# Why can't I pump an electron around a loop by moving the dot levels alone?

## Question

I have three quantum dots in a loop. They share one electron, which hops classically from dot $j$ to dot $i$ at the rate $k_0\exp[(E_j-B_{ij})/k_BT]$, where $E_j$ is the level of the dot and $B_{ij}=B_{ji}$ is the top of the barrier. If I lower dot 1, then dot 2, then dot 3, and repeat, I expect the electron to follow the low level and circulate.

The no-pumping theorem says that the net transfer per cycle is zero if the barriers are fixed, however fast or strongly I drive the levels. It says the same if I drive the barriers at fixed levels. How is this proved on a general graph, without assuming slow or weak driving? What is wrong with my picture of the electron following the well? And how much is pumped if I drive both?

## Answer

The current on each link factorises into a property of the link times the difference of a quantity that belongs to its two ends. With fixed barriers this form survives integration over a cycle, and a conserved flow of this form must vanish. With fixed levels the Boltzmann distribution solves the equations at all times. I prove both statements below and then solve your loop for arbitrary speed and amplitude.

### 1. Premises and statement

1. The particle occupies one of $N\ge2$ states, the vertices of a finite connected graph. Two states are linked if direct hops between them are allowed. The graph does not change in time.
2. The hopping is a Markov process. On each link the rate from $j$ to $i$ is
$$k_{ij}(t)=k_0\,e^{\beta[E_j(t)-B_{ij}(t)]},\qquad B_{ij}=B_{ji},\tag{1}$$
with constant $k_0$ and constant $\beta=1/k_BT$. For unlinked pairs $k_{ij}=0$.
3. The $E_j(t)$ and $B_{ij}(t)$ are prescribed, bounded, piecewise continuous functions with a common period $\tau$.

The second index is the state of departure. Levels and barrier tops are measured from the same zero of energy, so the activation energy for leaving $j$ towards $i$ is $B_{ij}-E_j$. "Fixed barriers" means fixed $B_{ij}$, and the activation energies then change when the levels move.

The probabilities $p_i(t)$ obey the master equation

$$\dot p_i=\sum_j J_{ij},\qquad J_{ij}=k_{ij}p_j-k_{ji}p_i=-J_{ji},\tag{2}$$

where $J_{ij}$ is the net probability current from $j$ to $i$. A *periodic state* is a normalised solution with $p_i(t+\tau)=p_i(t)$. In such a state the mean net number of hops from $j$ to $i$ per cycle is

$$Q_{ij}=\int_0^\tau J_{ij}(t)\,dt .\tag{3}$$

**Theorem.** Under premises 1–3 there is a unique periodic state, and every initial distribution approaches it. If all $B_{ij}$ are constant in time, or if all $E_j$ are constant in time, then $Q_{ij}=0$ on every link in that state.

The premises place no condition on the length of $\tau$ or on the size of the bounded modulations.

### 2. The current factorises

Define a positive weight for each link and a variable for each state:

$$g_{ij}=k_0e^{-\beta B_{ij}}=g_{ji},\qquad u_j=e^{\beta E_j}p_j .$$

By (1), $k_{ij}p_j=g_{ij}u_j$ and $k_{ji}p_i=g_{ji}u_i$. The symmetry of the barrier lets us take out a common factor:

$$J_{ij}=g_{ij}\,(u_j-u_i).\tag{4}$$

The barriers appear explicitly in $g_{ij}$, and the levels in $u_j$. Equation (4) holds for any distribution $p$, however far it is from equilibrium.

### 3. The periodic state exists and is unique

Write (2) as $\dot p=W(t)p$, with $W_{ij}=k_{ij}$ for $i\ne j$ and $W_{jj}=-\sum_{i\ne j}k_{ij}$. Let $P$ be the propagator over one period, so that $p(\tau)=Pp(0)$. Each column of $W$ sums to zero. Total probability is therefore conserved, and each column of $P$ sums to one.

**All entries of $P$ are positive.** By premise 3 there are constants $\kappa>0$ and $\Lambda$ such that every rate on a link is at least $\kappa$ and every escape rate $-W_{jj}$ is at most $\Lambda$. Let $A$ be the adjacency matrix, with $A_{ij}=1$ for linked pairs and $0$ otherwise. The matrix $V(t)=W(t)+\Lambda\mathbb 1$ then satisfies $V\ge\kappa A\ge0$ entry by entry.

The vector $e^{\Lambda t}p(t)$ evolves with the generator $V$. Iterating its integral equation gives the time-ordered series

$$P=e^{-\Lambda\tau}\sum_{n=0}^\infty\ \int_{0<t_1<\dots<t_n<\tau}V(t_n)\cdots V(t_1)\,dt_1\cdots dt_n .$$

The $n$th integration region has volume $\tau^n/n!$, so entry by entry

$$P\ge e^{-\Lambda\tau}\sum_{n=0}^\infty\frac{(\kappa\tau)^n}{n!}A^n .$$

The entry $(A^n)_{ij}$ counts the walks of $n$ steps from $j$ to $i$. On a connected graph it is positive for some $n$, whichever pair is chosen. There are finitely many pairs, so some $\varepsilon>0$ satisfies $P_{ij}\ge\varepsilon$ for all $i,j$. The column sums imply $N\varepsilon\le1$.

**$P$ is a contraction.** Let $v$ be the difference of two probability vectors. Since $\sum_jv_j=0$, we may write $(Pv)_i=\sum_j(P_{ij}-\varepsilon)v_j$, where every coefficient is non-negative. The triangle inequality gives

$$\sum_i|(Pv)_i|\le\sum_j|v_j|\sum_i(P_{ij}-\varepsilon)=(1-N\varepsilon)\sum_j|v_j| .\tag{5}$$

The probability vectors form a closed subset of $\mathbb R^N$, which $P$ maps into itself. By the Banach fixed-point theorem, $P$ has one fixed point in this set and no other. The solution that starts from it is the periodic state. By (5), the distance of any other solution from it shrinks in each cycle to at most $1-N\varepsilon$ times its previous value.

### 4. Fixed barriers, driven levels

Integrate the master equation over one period of the periodic state. The left side gives $p_i(\tau)-p_i(0)=0$, so

$$\sum_jQ_{ij}=0\qquad\text{for every }i.\tag{6}$$

This conservation law holds for any driving. It still allows a circulation around closed loops.

Now let the barriers be constant. Then $g_{ij}$ comes out of the time integral of (4):

$$Q_{ij}=g_{ij}\,(U_j-U_i),\qquad U_j=\int_0^\tau e^{\beta E_j(t)}p_j(t)\,dt .\tag{7}$$

The numbers $U_j$ depend on the whole protocol, but their values are not needed. It is enough that the same $U_j$ appears on every link attached to $j$.

Multiply (6) by $U_i$ and sum over $i$. Each link occurs twice in the double sum, once as $U_iQ_{ij}$ and once as $U_jQ_{ji}=-U_jQ_{ij}$. Writing $\langle ij\rangle$ for a sum that counts each link once, and using (7) in the last step,

$$0=\sum_iU_i\sum_jQ_{ij}=\sum_{\langle ij\rangle}(U_i-U_j)\,Q_{ij}=-\sum_{\langle ij\rangle}\frac{Q_{ij}^2}{g_{ij}} .\tag{8}$$

Every $g_{ij}$ is positive, so each term of the last sum is non-negative. The sum vanishes, and hence each term does:

$$Q_{ij}=0\quad\text{on every link.}$$

This proves the first half of the theorem. By (7) and connectedness, it also shows that all the $U_j$ are equal. The instantaneous $u_j(t)$ can differ from one another, so currents can flow during the cycle, but their integrals cancel link by link.

### 5. Fixed levels, driven barriers

Let the $E_j$ be constant, and consider the Boltzmann distribution

$$p_j^{\rm eq}=\frac{e^{-\beta E_j}}{Z},\qquad Z=\sum_je^{-\beta E_j}.$$

For this distribution $u_j=1/Z$ on every state. Equation (4) then gives $J_{ij}(t)=0$, whatever the functions $g_{ij}(t)$ are. Thus $p^{\rm eq}$ is a constant solution of (2), and a constant solution has period $\tau$. By the uniqueness shown in section 3, it is *the* periodic state.

In this case the currents vanish at every instant, and so $Q_{ij}=0$. This completes the proof.

### 6. What pumping requires

It follows that **a nonzero $Q_{ij}$ requires both the levels and the barriers to vary**. The condition is necessary but not sufficient, as three cases show.

- **All barriers move together.** If $B_{ij}(t)=B_{ij}^0+\phi(t)$, then $g_{ij}(t)=g_{ij}^0e^{-\beta\phi(t)}$. Absorbing the factor $e^{-\beta\phi(t)}$ into the integrand of $U_j$ restores (7) with the constants $g_{ij}^0$, and (8) follows as before.
- **All levels move together.** If $E_j(t)=E_j^0+\phi(t)$, the common shift cancels from $p^{\rm eq}$. The $u_j$ remain equal to one another at each instant, and section 5 applies.
- **The link lies on no loop.** Cutting such a link splits the graph in two. Sum (6) over the states of one part. The internal links cancel in pairs, leaving $Q_{ij}=0$ on the cut link for any driving.

On a single ring the two requirements appear in one formula. Label the links by $\ell$, with $J_\ell=J_{\ell+1,\ell}$, $r_\ell=1/g_{\ell+1,\ell}$ and indices taken modulo $N$. By (4),

$$\sum_\ell r_\ell J_\ell=\sum_\ell(u_\ell-u_{\ell+1})=0$$

at every instant. By (6), all links of the ring carry the same transfer $Q$ per cycle. Split $r_\ell(t)$ into its time average $\bar r_\ell$ and the remainder, and integrate over a period:

$$Q=-\frac{1}{\sum_\ell\bar r_\ell}\sum_\ell\int_0^\tau\big[r_\ell(t)-\bar r_\ell\big]\,J_\ell(t)\,dt .\tag{9}$$

Fixed barriers make the bracket vanish, and fixed levels make $J_\ell$ vanish. Pumping is a correlation in time between the barrier modulation and the currents that the moving levels set up.

### 7. The triple dot at any speed and amplitude

Take one electron on three mutually linked dots, with one state per dot, no leads, and the rates (1). Count the direction $1\to2\to3\to1$ as forward. Divide the cycle into three stages of length $\theta=\tau/3$. In each stage one dot has the level $-\Delta$ and the other two have the level $0$. The barrier opposite the low dot has the height $B_0+\delta$, and the other two have the height $B_0$.

| Stage | Dot at $-\Delta$ | Barrier at $B_0+\delta$ |
|---|---|---|
| I | 2 | between 3 and 1 |
| II | 3 | between 1 and 2 |
| III | 1 | between 2 and 3 |

Your protocol is the case $\delta=0$. Define

$$\gamma=k_0e^{-\beta B_0},\qquad a=e^{-\beta\Delta},\qquad b=e^{-\beta\delta}.$$

**Motion within a stage.** In stage I, which runs over $0<t<\theta$, the three forward currents follow from (4):

$$J_{21}=\gamma(p_1-ap_2),\qquad J_{32}=\gamma(ap_2-p_3),\qquad J_{13}=\gamma b\,(p_3-p_1).\tag{10}$$

Introduce $y=p_2-\tfrac13$ and $d=p_1-p_3$. Normalisation gives

$$p_1=\tfrac13+\tfrac12(d-y),\qquad p_3=\tfrac13-\tfrac12(d+y).$$

The master equation gives $\dot y=J_{21}-J_{32}$ and $\dot d=2J_{13}-J_{21}-J_{32}$. Inserting (10), the two variables decouple:

$$\dot y=-\gamma(1+2a)(y-y_{\rm eq}),\qquad \dot d=-\gamma(1+2b)\,d,$$

where

$$y_{\rm eq}=\frac1{1+2a}-\frac13=\frac{2(1-a)}{3(1+2a)} .$$

Starting from $y_0$ and $d_0$, the values at the end of the stage are

$$y(\theta)=y_{\rm eq}+(y_0-y_{\rm eq})X,\qquad d(\theta)=d_0Y,\tag{11}$$

with

$$X=e^{-\gamma(1+2a)\theta},\qquad Y=e^{-\gamma(1+2b)\theta}.$$

**The periodic state.** Advancing the time by $\theta$ and every dot label by one leaves the protocol unchanged. If $p_i(t)$ is the periodic state, then $p_{i+1}(t+\theta)$ is a periodic state too, and uniqueness makes the two equal:

$$p_{i+1}(t+\theta)=p_i(t).\tag{12}$$

In particular $p_2(\theta)=p_1(0)$ and $p_1(\theta)-p_3(\theta)=p_3(0)-p_2(0)$. In terms of $y$ and $d$,

$$y(\theta)=\tfrac12(d_0-y_0),\qquad d(\theta)=-\tfrac12(d_0+3y_0).$$

Combined with (11), the second condition gives $y_0=-\tfrac13(1+2Y)d_0$. The first then becomes

$$2y_{\rm eq}(1-X)=d_0-(1+2X)y_0=\tfrac23\,(2+X+Y+2XY)\,d_0,$$

so that

$$d_0=\frac{2(1-a)(1-X)}{(1+2a)(2+X+Y+2XY)} .\tag{13}$$

**Transfer through one link.** Let $q_{\rm I}$, $q_{\rm II}$ and $q_{\rm III}$ be the integrals of $J_{21}$ over the three stages. The symmetry (12) gives $J_{21}(t+\theta)=J_{13}(t)$ and $J_{21}(t+2\theta)=J_{32}(t)$. The three numbers are therefore the stage-I integrals of $J_{21}$, $J_{13}$ and $J_{32}$, in that order.

From (10), $J_{21}+J_{32}=\gamma d$ and $J_{13}=-\gamma bd$, while $J_{21}-J_{32}=\dot y$. Two integrals are needed:

$$D=\gamma\int_0^\theta d(t)\,dt=\frac{1-Y}{1+2b}\,d_0,$$

$$C=y(\theta)-y_0=\tfrac12(d_0-3y_0)=(1+Y)\,d_0 .$$

In terms of them,

$$q_{\rm I}=\tfrac12(D+C),\qquad q_{\rm II}=-bD,\qquad q_{\rm III}=\tfrac12(D-C).\tag{14}$$

Their sum is $Q=(1-b)D$. Inserting (13) gives the mean number of electrons pumped forward per cycle:

$$\boxed{\,Q=\frac{(1-a)(1-b)}{(1+2a)(1+2b)}\;\frac{2(1-X)(1-Y)}{2+X+Y+2XY}\,}\tag{15}$$

**Consequences.** The factor $1-a$ vanishes when the levels are fixed, and the factor $1-b$ vanishes when the barriers are fixed. Both zeros hold for every $\tau$, as the theorem requires.

The second fraction in (15) is positive. For $\Delta>0$, the sign of $Q$ is therefore the sign of $\delta$. Lowering the opposite barrier instead of raising it sends the electron around the loop *against* the travelling well.

As $\tau$ grows, $X$ and $Y$ decrease and the second fraction rises monotonically from $0$ to $1$. Expanding the exponentials for fast driving, and letting $X,Y\to0$ for slow driving, gives

$$Q\simeq\frac{(1-a)(1-b)}{27}(\gamma\tau)^2\quad(\tau\to0),\qquad Q\to Q_\infty=\frac{(1-a)(1-b)}{(1+2a)(1+2b)}\quad(\tau\to\infty).$$

If also $a,b\to0$, then $Q_\infty\to1$: one electron is carried around the loop per cycle.

Equation (15) also shows that the theorem needs more than detailed balance at each instant. The rates $k_{ij}=\nu e^{\beta(E_j-E_i)/2}$, with constant $\nu$, have the same ratio $k_{ij}/k_{ji}$ as (1). Written in the form (1), however, they have

$$B_{ij}=\tfrac12(E_i+E_j)+k_BT\ln(k_0/\nu),$$

so these barriers move with the levels. Your level sequence then corresponds to $\delta=\Delta/2$, and (15) gives $Q>0$.

### 8. Why following the well does not give circulation

Take your protocol, $b=1$, in the limit of slow driving and a deep well: $X,Y\to0$ and $a\to0$. Then $d_0=1$, $D=\tfrac13$ and $C=1$, and (14) gives

$$q_{\rm I}=\tfrac23,\qquad q_{\rm II}=q_{\rm III}=-\tfrac13 .$$

In this limit the electron does follow the well: it starts stage I on dot 1 and ends it on dot 2. But there are two routes between these dots. A net fraction $\tfrac23$ of the probability crosses the direct link, one step forward. The remaining $\tfrac13$ goes by way of dot 3, two steps backward. The mean displacement around the ring is $\tfrac23\cdot1-\tfrac13\cdot2=0$ steps.

The sequence of occupied dots thus does not determine the circulation. Raising the barrier between 3 and 1 during stage I suppresses the backward route and removes the cancellation.

### 9. Numerical illustration

Consider a model triple dot at $T$ = 10 K, driven with the period $\tau$ = 100 ns. Its assumed parameters are an attempt frequency $k_0$ = 10 ns⁻¹, a barrier top $B_0$ = 5 meV, a level shift $\Delta$ = 2 meV and a barrier shift $\delta$ = 3 meV.

The thermal energy is $k_BT$ = 0.862 meV, which gives $1/\gamma$ = 33.1 ns, $a$ = 0.0982 and $b$ = 0.0308. One stage lasts $\gamma\theta$ = 1.01 in units of $1/\gamma$. With both drives on, the relaxation factors are $X$ = 0.300 and $Y$ = 0.343, so the distribution does not reach equilibrium within a stage.

Equations (13) and (14) give the mean net number of hops from dot 1 to dot 2:

| Driven | $q_{\rm I}$ | $q_{\rm II}$ | $q_{\rm III}$ | $Q$ |
|---|---|---|---|---|
| Levels alone ($\delta=0$) | 0.3032 | -0.1408 | -0.1624 | 0 |
| Barriers alone ($\Delta=0$) | 0 | 0 | 0 | 0 |
| Both | 0.3635 | -0.0071 | -0.1343 | 0.2221 |

With the levels alone, the forward transfer of stage I is undone in stages II and III. With the barriers alone, the distribution stays uniform and no current flows. With both, the largest change from the first row is in stage II, when the barrier on this link is raised and the backward transfer through it drops from 0.141 to 0.00705.

The model then pumps 0.222 electrons per cycle, which is 32.3 percent of its slow-driving value $Q_\infty$ = 0.688. With $e$ the elementary charge, the mean electric current has the magnitude $eQ/\tau$ = 0.356 pA and, the electron being negative, circulates in the sense $1\to3\to2\to1$.

The transfer stays at zero for every period when the levels move alone, whereas with a barrier shift its magnitude grows with $\tau$ and saturates at the slow-driving value. The curves show (15) for four values of $\delta$, at fixed $\Delta$ = 2 meV, $T$ = 10 K and $1/\gamma$ = 33.1 ns. The level sequence is the same for all four, yet raising the opposite barrier pumps the electron forward and lowering it pumps the electron backward.

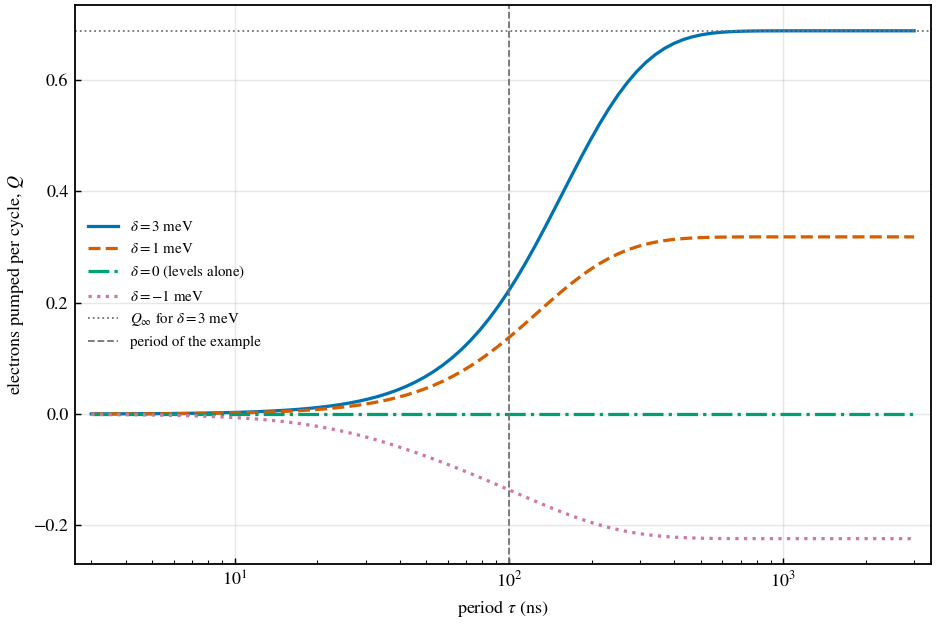

